\section{Constant-photovoltage flux and the Goodman intercept}

A p-type wafer with a depleted front surface is lit with monochromatic light. The photon flux is adjusted at each wavelength until the surface photovoltage reaches one set value. This appendix derives how that flux depends on the absorption depth and how the diffusion length of electrons follows from it. The result is then applied to a model of iron-contaminated silicon before and after the dissociation of its iron--acceptor pairs.

\subsection{Premises and conventions}

The coordinate $x$ runs from the lit surface at $x=0$ to the back surface at $x=d$. The depletion layer occupies $0<x<w$, and the quasi-neutral bulk occupies $w<x<d$. In the bulk we use $y=x-w$, which runs from $0$ to $H=d-w$. The derivation rests on the following premises.

\begin{enumerate}
\item The state is steady and the front surface is at open circuit, so no electrons leave through a front contact.
\item The light crosses the wafer once, with absorption coefficient $\alpha$. Each absorbed photon creates one electron--hole pair.
\item The excess electron density $n$ in the bulk is far below the acceptor density (low injection). The electron lifetime $\tau$ and diffusion coefficient $D$ are then taken as constants, and bulk electrons move by diffusion.
\item The photovoltage $V$ is a strictly monotone function of the excess density $n_w$ at the edge of the depletion layer. The total recombination rate per area $U_s\ge 0$, at the front surface and inside the depletion layer together, is a function of $n_w$ as well.
\item The wafer is thick: $d$ and $H$ are much larger than the diffusion length $L=\sqrt{D\tau}$ and than the absorption depth $1/\alpha$.
\item The depletion layer is thin: $w$ is much smaller than $L$ and than $1/\alpha$.
\end{enumerate}

Let $\Phi_{\rm inc}$ be the incident photon flux per area and $\rho$ the reflectance. The flux that enters the wafer is
\begin{equation}
\Phi=(1-\rho)\,\Phi_{\rm inc}.
\label{eq:enter}
\end{equation}
In a single pass the wafer absorbs $\Phi(1-e^{-\alpha d})$. By premise 5 the exponential vanishes in the thick limit, so $\Phi$ is also the absorbed flux. The generation rate per volume is $\alpha\Phi e^{-\alpha x}$, which in the bulk reads
\begin{equation}
G(y)=\alpha\Phi\,e^{-\alpha w}e^{-\alpha y}.
\label{eq:gen}
\end{equation}

Premise 4 carries the method. If $V$ is held at a set value, its monotone dependence on $n_w$ fixes $n_w$, and $n_w$ in turn fixes $U_s$. The band bending under light is the dark band bending reduced by $V$, so it is fixed too, and with it $w$. Hence $n_w$, $U_s$ and $w$ keep the same values at every wavelength. A linear relation between $V$ and $n_w$ is not needed.

\subsection{Electron balance of the depletion layer}

Electrons enter the population of the depletion layer in two ways. Light creates them there at the rate per area
\begin{equation}
\int_0^w \alpha\Phi e^{-\alpha x}\,dx=\Phi\,(1-e^{-\alpha w}),
\end{equation}
and they diffuse in from the bulk. The diffusion flux in the direction of increasing $y$ is $-D\,n'(y)$, so the flux towards the surface at the layer edge is $+D\,n'(0)$. In the steady state the two gains equal the loss:
\begin{equation}
U_s=\Phi\,(1-e^{-\alpha w})+D\,n'(0).
\label{eq:balance}
\end{equation}
What remains is to express $n'(0)$ through $\Phi$ and $n_w$.

\subsection{Diffusion flux from the bulk}

Diffusion, recombination and generation balance at each point of the bulk:
\begin{equation}
D\,n''-\frac{n}{\tau}+G(y)=0,\qquad n(0)=n_w,\qquad D\,n'(H)=-S_b\,n(H),
\label{eq:bulk}
\end{equation}
where $S_b\ge0$ is the recombination velocity of the back surface. Define a collection function $f$ by the source-free problem
\begin{equation}
D\,f''-\frac{f}{\tau}=0,\qquad f(0)=1,\qquad D\,f'(H)=-S_b\,f(H).
\label{eq:f}
\end{equation}
Multiply the differential equation for $n$ by $f$, multiply that for $f$ by $n$, and subtract. The recombination terms cancel:
\begin{equation}
D\,(f n''-n f'')+G f=0.
\end{equation}
The bracket is the derivative of $f n'-n f'$. Integration from $0$ to $H$ gives
\begin{equation}
D\,\bigl[f n'-n f'\bigr]_0^H+\int_0^H G f\,dy=0.
\end{equation}
At $y=H$ the two back-surface conditions give $D(fn'-nf')=-S_b fn+S_b nf=0$. At $y=0$ the bracket equals $n'(0)-n_w f'(0)$. Therefore
\begin{equation}
D\,n'(0)=-D\kappa\,n_w+\int_0^H G f\,dy,\qquad \kappa=-f'(0).
\label{eq:collect}
\end{equation}
The integral counts photogenerated electrons, each weighted with its probability $f(y)$ of collection. The first term is the diffusion of excess electrons from the layer edge back into the bulk.

With $s=S_bL/D$ the solution of (\ref{eq:f}) is
\begin{equation}
f(y)=\frac{\cosh[(H-y)/L]+s\,\sinh[(H-y)/L]}{\cosh(H/L)+s\,\sinh(H/L)}.
\label{eq:fsol}
\end{equation}
It solves $L^2f''=f$ and equals $1$ at $y=0$. At $y=H$ its value is the reciprocal of the denominator and $Lf'$ is $-s$ times that, as the back condition demands. Differentiation at $y=0$ gives
\begin{equation}
\kappa=\frac{1}{L}\,\frac{\sinh(H/L)+s\,\cosh(H/L)}{\cosh(H/L)+s\,\sinh(H/L)}>0.
\end{equation}
The constant $\kappa$ does not contain $\alpha$.

Insert (\ref{eq:gen}) and (\ref{eq:collect}) into (\ref{eq:balance}) and collect the terms that are fixed by the set photovoltage on the left:
\begin{equation}
J\equiv U_s+D\kappa\,n_w=\Phi\,\bigl[1-e^{-\alpha w}+e^{-\alpha w}\eta_H\bigr],\qquad
\eta_H=\alpha\int_0^H e^{-\alpha y}f(y)\,dy.
\label{eq:J}
\end{equation}
The whole left side is independent of wavelength. All dependence on $\alpha$ lies in the square bracket.

\subsection{Thick-wafer limit}

For $H/L\to\infty$ the collection function tends to $e^{-y/L}$. To bound the difference, write the hyperbolic functions in (\ref{eq:fsol}) as exponentials and set $r=(1-s)/(1+s)$. Then
\begin{equation}
f(y)-e^{-y/L}=\frac{r\,e^{-2H/L}\,(e^{y/L}-e^{-y/L})}{1+r\,e^{-2H/L}}.
\label{eq:diff}
\end{equation}
Since $s\ge0$, $|r|\le1$. The bracket in the numerator is largest at $y=H$, and the denominator is at least $1-e^{-2H/L}$. It follows that $|f-e^{-y/L}|\le e^{-H/L}$ throughout the bulk.

The corresponding limit of the collected fraction is
\begin{equation}
\eta=\alpha\int_0^\infty e^{-(\alpha+1/L)y}\,dy=\frac{\alpha L}{1+\alpha L}.
\label{eq:eta}
\end{equation}
The difference $\eta_H-\eta$ has two parts. The change of $f$ on $0<y<H$ contributes at most $e^{-H/L}(1-e^{-\alpha H})$. The missing range $y>H$ contributes at most $e^{-H/L}e^{-\alpha H}$. The sum of the two bounds is $e^{-H/L}$, and division by $\eta$ gives
\begin{equation}
\frac{|\eta_H-\eta|}{\eta}\le e^{-H/L}\left(1+\frac{1}{\alpha L}\right).
\label{eq:thick}
\end{equation}
For $1/\alpha\le H$ the right side is at most $(1+H/L)e^{-H/L}$, which tends to zero as $H/L$ grows. The square bracket in (\ref{eq:J}) changes by $e^{-\alpha w}(\eta_H-\eta)$ when $\eta_H$ is replaced by $\eta$. Its limiting value is at least $e^{-\alpha w}\eta$, so its relative change obeys the same bound. In the thick-wafer limit therefore
\begin{equation}
J=\Phi\left[1-\frac{e^{-\alpha w}}{1+\alpha L}\right],
\qquad
\Phi=J\,\frac{1/\alpha+L}{L+(1-e^{-\alpha w})/\alpha}.
\label{eq:exactw}
\end{equation}
The second form follows when numerator and denominator of $\Phi=J(1+\alpha L)/(1+\alpha L-e^{-\alpha w})$ are divided by $\alpha$.

\subsection{Thin depletion layer and the intercept}

For $t\ge0$ the inequalities $1-t\le e^{-t}\le1$ hold. Integration from $0$ to $\alpha w$ and division by $\alpha$ give
\begin{equation}
w-\frac{\alpha w^2}{2}\le\frac{1-e^{-\alpha w}}{\alpha}\le w.
\label{eq:bounds}
\end{equation}
Write the flux as
\begin{equation}
\Phi=\frac{J}{L+w}\left(\frac{1}{\alpha}+L\right)(1+\delta).
\label{eq:delta}
\end{equation}
Comparison with (\ref{eq:exactw}) identifies $1+\delta$ as the ratio of $L+w$ to $L+(1-e^{-\alpha w})/\alpha$. The upper bound in (\ref{eq:bounds}) makes $\delta\ge0$. The lower bound limits the difference of the two lengths to $\alpha w^2/2$. For $\alpha w\le2$ the smaller length is at least $L$, so
\begin{equation}
0\le\delta\le\frac{\alpha w^2}{2L}.
\label{eq:dbound}
\end{equation}
By premise 6 this bound tends to zero, and
\begin{equation}
\Phi=C\left(\frac{1}{\alpha}+L\right),\qquad C=\frac{J}{L+w}.
\label{eq:goodman}
\end{equation}
This is the Goodman relation. The absorbed flux that holds the photovoltage constant is a linear function of $1/\alpha$. The straight line, extended to negative abscissae, reaches $\Phi=0$ at
\begin{equation}
\frac{1}{\alpha}=-L.
\label{eq:intercept}
\end{equation}

Three consequences follow from the derivation.

First, the depletion width enters the slope $C$ at first order, whereas the departure $\delta$ from the line is of second order in $w$. The intercept is therefore $-L$, not $-(L+w)$, at first order in $w$.

Second, the surface recombination rate and the set photovoltage enter through $J$ and $w$. They change the slope and leave the intercept in place, so lines taken at different set photovoltages meet at the same point of the abscissa.

Third, the ordinate must be proportional to the entering flux. By (\ref{eq:enter}) the incident flux gives the same intercept if $\rho$ is the same at all wavelengths used. Otherwise each reading is first multiplied by its own $1-\rho$.

\subsection{Iron density from two intercepts}

Consider a model in which iron of uniform density $N$ is entirely bound in pairs with acceptors in state A, and is entirely interstitial after dissociation in state B. At low injection each centre adds to the recombination rate per electron in proportion to its density. Let $k_p$ and $k_i$ be the rate coefficients of a pair and of an interstitial, with $k_i>k_p$, and let $1/\tau_0$ be the rate of all other bulk recombination, unchanged by dissociation. Then
\begin{equation}
\frac{1}{\tau_A}=\frac{1}{\tau_0}+k_pN,\qquad
\frac{1}{\tau_B}=\frac{1}{\tau_0}+k_iN.
\label{eq:rates}
\end{equation}
Subtraction removes $\tau_0$. With $1/\tau=D/L^2$ and the same $D$ in both states,
\begin{equation}
N=\frac{D}{k_i-k_p}\left(\frac{1}{L_B^2}-\frac{1}{L_A^2}\right).
\label{eq:iron}
\end{equation}

\subsection{Numerical illustration}

A model p-type silicon wafer at 300 K has thickness 1 mm and acceptor density 10¹⁵ cm$^{-3}$. Its band bending under light is assumed to be $\varphi=$ 0.5 V. The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (compiled value at 300 K, Ioffe Institute). With fully ionised acceptors and no mobile charge in the depletion layer, Poisson's equation gives a field of magnitude $qN_a(w-x)/(\varepsilon_r\varepsilon_0)$, where $q$ is the elementary charge and $N_a$ the acceptor density. Its integral over the layer is $\varphi$, so
\begin{equation}
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0\varphi}{qN_a}},
\end{equation}
which is 0.804 $\mu$m.

The constructed readings below are absorbed fluxes at constant photovoltage, already corrected for reflectance. The absorption depths are given conditions of the exercise.

\begin{center}
\begin{tabular}{ccc}
\hline
$1/\alpha$ ($\mu$m) & $\Phi_A$ (cm$^{-2}$\,s$^{-1}$) & $\Phi_B$ (cm$^{-2}$\,s$^{-1}$)\\
\hline
20 & 1.21 × 10¹³ & 1.68 × 10¹³\\
60 & 1.59 × 10¹³ & 2.65 × 10¹³\\
100 & 2.00 × 10¹³ & 3.60 × 10¹³\\
\hline
\end{tabular}
\end{center}

The three depths $X_1,X_2,X_3$ are equally spaced. Fit $\Phi=g+C(1/\alpha-X_2)$ by least squares with equal weights. Setting the derivatives of the sum of squares with respect to $g$ and $C$ to zero gives
\begin{equation}
g=\frac{\Phi_1+\Phi_2+\Phi_3}{3},\qquad
C=\frac{\Phi_3-\Phi_1}{X_3-X_1},\qquad
L=\frac{g}{C}-X_2.
\label{eq:fit}
\end{equation}
The last expression is minus the abscissa at which the fitted line vanishes. It yields $L_A=$ 102 $\mu$m before dissociation and $L_B=$ 50.1 $\mu$m after it.

The fitted line becomes steeper after dissociation, and its zero moves towards the origin, from −102 $\mu$m to −50.1 $\mu$m. Plotted are the absorbed fluxes of the table against $1/\alpha$, each series at constant photovoltage, with the least-squares lines extended to negative abscissae.

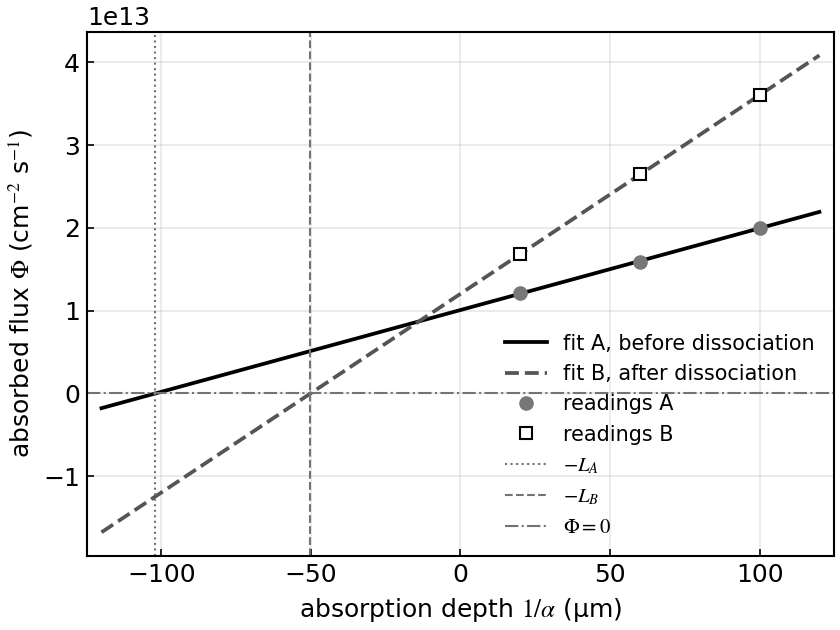

The premises can be checked with these values. The depletion bound (\ref{eq:dbound}) is largest for the shorter diffusion length and the smallest absorption depth, where it is 3.2 × 10⁻⁴. The thickness bound (\ref{eq:thick}), taken for the longer diffusion length and the largest absorption depth, is 1.1 × 10⁻⁴. The fraction of the light that reaches the back is at most 4.5 × 10⁻⁵.

For low injection, assume an electron diffusion coefficient $D=$ 30 cm$^2$\,s$^{-1}$. The lifetimes $L^2/D$ are then 3.47 $\mu$s before and 0.838 $\mu$s after dissociation. At an interior maximum of $n$ one has $n''\le0$, so (\ref{eq:bulk}) gives $n\le G\tau\le\alpha\Phi\tau$. The back condition leads to the same bound if the maximum lies at $y=H$. At the layer edge, $U_s\ge0$ and $J<\Phi$ give $n_w<\Phi L/D$ in the thick limit, where $\kappa=1/L$. By (\ref{eq:goodman}), $\alpha\Phi=C(1+\alpha L)$ is largest at the smallest absorption depth. There $\alpha\Phi\tau$ is 2.10 × 10¹⁰ cm$^{-3}$ before and 7.04 × 10⁹ cm$^{-3}$ after dissociation, and it exceeds $\Phi L/D$ because $\alpha L>1$. Both densities lie far below the acceptor density.

For the iron density, assume the rate coefficients $k_p=$ 10⁻⁷ cm$^3$\,s$^{-1}$ and $k_i=$ 5 × 10⁻⁷ cm$^3$\,s$^{-1}$. Equation (\ref{eq:iron}) then gives
\begin{center}
$N=$ 2.26 × 10¹² cm$^{-3}$.
\end{center}
The remaining recombination rate $1/\tau_0=1/\tau_A-k_pN$ is 6.19 × 10⁴ s$^{-1}$. It is positive, as (\ref{eq:rates}) requires. The iron density is a result of the model, since it rests on the assumed $D$, $k_p$ and $k_i$. The two diffusion lengths follow from the readings and the absorption depths through the intercepts alone.